# Appendix. The conductivity exponent of a particle-filled joint with distributed tunnel gaps

**Model and conventions.** The filler particles are resistance-free sites of a simple cubic lattice of spacing $d$. Each pair of neighbours is joined, independently, by an ohmic bond with probability $p$. Above the percolation threshold $p_c$ we write $\epsilon=(p-p_c)/p_c$ and take the correlation length to be $\ell=d\,\epsilon^{-\nu}$. The exponent $t$ of the conductivity $\sigma$ is defined by

$$t=\lim_{\epsilon\to0^+}\frac{\ln(\sigma d/g_0)}{\ln\epsilon},$$

where $g_0$ is the largest bond conductance. The network in which every bond has conductance $g_0$ has the exponent $t_0$, and we take $t_0>\nu+1$ as a premise.

Each bond is a tunnel gap. Its width $r\ge0$, measured from the smallest separation of two particles, has the probability density $P(r)$ and sets the conductance $g$:

$$P(r)=\frac1a\,e^{-r/a},\qquad g=g_0\,e^{-2r/\xi}.\tag{1}$$

Here $a$ is the mean width and $\xi$ is the decay length of the electron wave function in the gap. The widths are independent of one another, of $p$ and of which bonds are present. Angle brackets denote averages over the widths, and $\simeq$ means that the ratio of the two sides tends to 1.

## Problem 1. One bond

*Find the distributions of the reduced resistance $x=g_0/g$ and of $g$. When is the mean resistance finite?*

**Solution.** Since $x=e^{2r/\xi}$, the resistance exceeds a value $X\ge1$ when $r>(\xi/2)\ln X$. Integrating $P(r)$ over these widths gives

$$\operatorname{Prob}(x>X)=X^{-\mu},\qquad \mu=\frac{\xi}{2a}.\tag{2}$$

The density of $x$ is therefore $\mu x^{-\mu-1}$ for $x\ge1$, and that of $g$ is

$$h(g)=\frac{\mu}{g_0}\left(\frac{g}{g_0}\right)^{\mu-1},\qquad 0<g\le g_0 .$$

The mean resistance follows from $\langle x\rangle=\mu\int_1^\infty x^{-\mu}\,dx$. It equals $\mu/(\mu-1)$ for $\mu>1$ and diverges for $\mu\le1$, that is, for $a\ge\xi/2$.

## Problem 2. The widest gap of a chain

*Find the median $r_L$ of the widest of $L$ gaps, and the conductance of that gap for large $L$.*

**Solution.** All $L$ gaps are narrower than $r$ with probability $(1-e^{-r/a})^L$. Setting this equal to $1/2$ gives

$$r_L=-a\ln\left(1-2^{-1/L}\right).\tag{3}$$

For large $L$ we have $1-2^{-1/L}\simeq(\ln2)/L$, so that

$$g(r_L)\simeq g_0\left(\frac{\ln2}{L}\right)^{1/\mu}.$$

The widest gap grows logarithmically with $L$, and its resistance grows as $L^{1/\mu}$. For $\mu<1$ the resistance of this one bond thus grows faster than the length of the chain.

## Problem 3. The mean conductance of a chain

*A chain of $L$ bonds in series has the resistance $S/g_0$, with $S=x_1+\dots+x_L$. Find its mean conductance $G_L=g_0\langle1/S\rangle$ for large $L$.*

**Solution.** For $\mu>1$ the law of large numbers gives $S/L\to\mu/(\mu-1)$. Because $L/S\le1$, the average converges as well:

$$G_L\simeq g_0\,\frac{\mu-1}{\mu L}\qquad(\mu>1).\tag{4}$$

For $\mu<1$ we use $1/S=\int_0^\infty e^{-sS}\,ds$. The bonds are independent, so

$$G_L=g_0\int_0^\infty\varphi(s)^L\,ds,\qquad \varphi(s)=\langle e^{-sx}\rangle=e^{-s}-s^\mu\,\Gamma(1-\mu,s).\tag{5}$$

The last form follows from one integration by parts, and $\Gamma(\cdot,s)$ is the upper incomplete gamma function. For small $s$,

$$\varphi(s)=1-\Gamma(1-\mu)\,s^\mu+O(s).$$

Introduce $y=L\,\Gamma(1-\mu)\,s^\mu$. At fixed $y$, $\varphi^L\to e^{-y}$ as $L\to\infty$. By the continuity theorem for Laplace transforms, $S/L^{1/\mu}$ then has a limiting distribution.

To take the limit under the integral we need a bound. For $s\le1$, the bonds with $x>1/s$ give $1-\varphi\ge(1-e^{-1})s^\mu$ by Eq. (2), so $\varphi^L$ lies below a decaying exponential in $y$ that is independent of $L$. For $s>1$ we have $\varphi\le e^{-s}$, and this range contributes at most $e^{-L}/L$ to the integral. Dominated convergence now gives

$$G_L\simeq\frac{g_0}{[L\,\Gamma(1-\mu)]^{1/\mu}}\int_0^\infty\frac{y^{1/\mu-1}}{\mu}\,e^{-y}\,dy ,$$

or

$$G_L\simeq g_0\,A\,L^{-1/\mu},\qquad A=\frac{\Gamma(1+1/\mu)}{\Gamma(1-\mu)^{1/\mu}}\qquad(\mu<1).\tag{6}$$

The whole chain has the same power of $L$ as its widest gap.

## Problem 4. Nodes and links

*A cube of side $b$ connects two opposite faces with probability $\Pi$. Assume finite-size scaling, $\Pi=f\big(\epsilon\,(b/d)^{1/\nu}\big)$, with $f$ smooth and $f'>0$. Find the mean number $L$ of singly connected bonds, those whose removal breaks the connection, in a connected cube of side $\ell$. Estimate $t$ from these bonds.*

**Solution.** Delete each bond with a small probability $\delta$, which turns $p$ into $p(1-\delta)$. To first order in $\delta$ the connection breaks when one singly connected bond is deleted, so $\Pi$ falls by $\Pi L\delta$. Hence $L=p\,\partial\ln\Pi/\partial p$. Differentiating at fixed $b$ and then setting $b=\ell$ makes the argument of $f$ equal to 1 and gives

$$L=\frac{1+\epsilon}{\epsilon}\,\frac{f'(1)}{f(1)}\simeq\frac c\epsilon,\qquad c=\frac{f'(1)}{f(1)}.\tag{7}$$

The nodes-links estimate replaces the conducting network by a cubic array of nodes with spacing $\ell$. Each link between neighbouring nodes contains $L=c/\epsilon$ singly connected bonds and is assigned its mean conductance $G$. A cube of side $H$ holds $(H/\ell)^2$ parallel rows of $H/\ell$ links each. Its conductance is $GH/\ell=\sigma H$, so

$$\sigma=\frac G\ell=\frac Gd\,\epsilon^{\nu}.\tag{8}$$

If the rest of each link is short-circuited, then $G=G_L$. Equations (4) and (6) give the exponent $\nu+1$ for $\mu>1$ and $\nu+1/\mu$ for $\mu<1$.

## Problem 5. Links with loops

*Between its singly connected bonds a link contains multiply connected parts, the loops. Give the loop bonds the conductance $g_0$, and let the loops add a fixed series resistance $B\epsilon^{-\zeta}/g_0$ to each link, with $B$ a positive constant. Determine $\zeta$ and then $t$.*

**Solution.** With equal bonds everywhere, the link resistance is $(c/\epsilon+B\epsilon^{-\zeta})/g_0$, and Eq. (8) gives $t_0=\nu+\max(1,\zeta)$. The premise $t_0>\nu+1$ then requires

$$\zeta=t_0-\nu>1 .$$

With distributed gaps in the singly connected bonds, the steps that led to Eq. (5) give

$$\frac{G}{g_0}=\left\langle\frac1{S+B\epsilon^{-\zeta}}\right\rangle=\int_0^\infty e^{-sB\epsilon^{-\zeta}}\,\varphi(s)^L\,ds .\tag{9}$$

*Case $1/\mu>\zeta$.* Here $\mu<1$. At fixed $y$, the quantity $sB\epsilon^{-\zeta}$ is proportional to $\epsilon^{1/\mu-\zeta}$ and tends to zero. The additional factor in Eq. (9) is at most 1 and tends to 1, so Eq. (6) carries over:

$$\sigma\simeq\sigma_{\rm as}=\frac{g_0}{d}\,A\,c^{-1/\mu}\,\epsilon^{\nu+1/\mu}.\tag{10}$$

*Case $1/\mu<\zeta$, with $\mu\ne1$.* By Problem 3, $S$ scales as $\epsilon^{-\max(1,1/\mu)}$, so $\epsilon^\zeta S\to0$ in probability. The quantity $1/(B+\epsilon^\zeta S)$ is bounded by $1/B$, and its mean tends to $1/B$. Thus $G\simeq g_0\epsilon^\zeta/B$ and $t=\nu+\zeta=t_0$.

Increasing $a$ at fixed $\xi$ stretches every gap and lowers $G$. The exponents at the borderline values $\mu=1$ and $1/\mu=\zeta$ are therefore enclosed between those on either side and follow by continuity. With $1/\mu=2a/\xi$, the estimate is

$$\boxed{\,t=\max\left(t_0,\;\nu+\frac{2a}{\xi}\right)}\tag{11}$$

The exponent depends on the gap distribution once $a/\xi$ exceeds

$$\left(\frac a\xi\right)_{\!c}=\frac{t_0-\nu}{2}.\tag{12}$$

This threshold lies above $1/2$, so in this model a divergent mean bond resistance is not sufficient to change $t$.

The plot below shows $t$ against $a/\xi$ for the assumed values $\nu$ = 0.88 and $t_0$ = 2.0, from Eq. (11) and from the singly connected bonds alone (Problem 4). Without loops the exponent starts to rise from $\nu+1$ at $a/\xi=1/2$, where the mean bond resistance diverges. The loops hold it at $t_0$ up to $(a/\xi)_c$ = 0.56, and beyond that point both estimates follow the line $\nu+2a/\xi$.

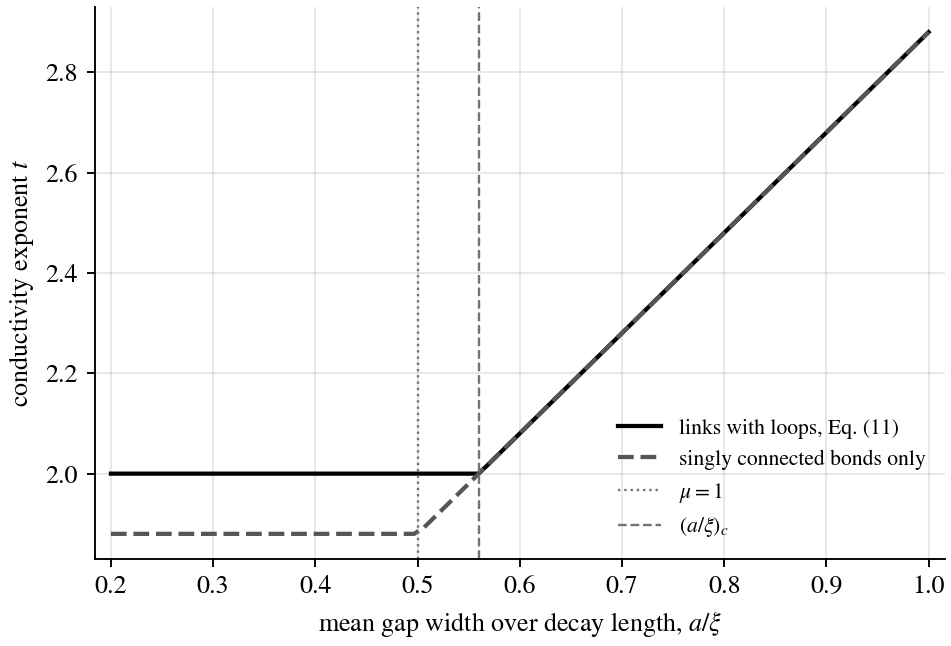

By Rayleigh's monotonicity law, giving the loop bonds their gaps as well cannot raise $G$. For links with gaps in all bonds, Eq. (11) is therefore a lower bound on the nodes-links exponent. It holds as an equality under the further premise that the gaps in the loops change $B$ and leave $\zeta$ unchanged.

## Problem 6. Lubricant-coated silver flakes

*Model an adhesive by taking each silver flake as a site and each lubricant-filled contact as a bond, with $a/\xi$ = 0.8. Use the assumed model parameters $\nu$ = 0.88, $t_0$ = 2.0, $c$ = 1 and $B$ = 1.*

*(a) Find $t$.*

*(b) Follow the approach to the limiting power law.*

*(c) Treat the lubricant as a rectangular barrier of assumed height $\Phi$ = 1 eV above the Fermi level, with the free-electron mass $m_e$. Find how $t$ depends on $\Phi$ at fixed gap widths.*

**Solution.** (a) Equation (2) gives $\mu$ = 0.625, so the mean bond resistance diverges. The loop exponent is $\zeta$ = 1.12, and the threshold of Eq. (12) is 0.56. The given ratio exceeds it, and the model has

$t=\nu+2a/\xi$ = **2.48**.

Close to $p_c$, halving $\epsilon$ divides the conductivity by $2^t$ = 5.58, against $2^{t_0}$ = 4 for equal bonds.

(b) The amplitude in Eq. (10) is $A$ = 0.359. Define the slope over one halving of $\epsilon$ as

$$t_{\rm eff}(\epsilon)=\log_2\frac{\sigma(\epsilon)}{\sigma(\epsilon/2)} .$$

Equations (3), (8) and (9) with $L=c/\epsilon$ give the following values, the integral being evaluated numerically.

| $\epsilon$ | $r_L/a$ | $\sigma d/g_0$ | $\sigma/\sigma_{\rm as}$ | $t_{\rm eff}$ |
|---|---|---|---|---|
| 0.1 | 2.70 | 0.00109 | 0.917 | 2.43 |
| 0.01 | 4.98 | 3.86 × 10⁻⁶ | 0.979 | 2.47 |
| 0.001 | 7.27 | 1.29 × 10⁻⁸ | 0.991 | 2.48 |

The slope exceeds $t_0$ in all three rows, and in the last row it agrees with Eq. (11) to within 1 percent.

(c) Inside the barrier the Schrödinger equation reads $\hbar^2\psi''/(2m_e)=\Phi\psi$. Its decaying solution has the decay length

$$\xi=\frac{\hbar}{\sqrt{2m_e\Phi}} .$$

The assumed barrier gives $\xi$ = 0.195 nm, and hence $a$ = 0.156 nm for the mean width beyond the smallest separation. At fixed $a$, Eq. (11) becomes

$$t=\max\left(t_0,\;\nu+\frac{2a\sqrt{2m_e\Phi}}{\hbar}\right).$$

The exponent stays at $t_0$ for barriers up to 0.49 eV and rises linearly in $\sqrt\Phi$ above that height. For empty gaps of the same widths, take $\Phi$ equal to the work function of Ag(100), 4.36 eV (compiled value, listed by Patra, 2017). The model then gives $\xi$ = 0.0935 nm and $t$ = 4.22.

A coating that adds the same thickness $r_0$ to every gap, at fixed $\Phi$, multiplies $g_0$ by $e^{-2r_0/\xi}$ and leaves $\mu$ unchanged. It lowers the conductivity of the model adhesive by that factor at every $\epsilon$, and the exponent for the lubricant-filled gaps remains 2.48.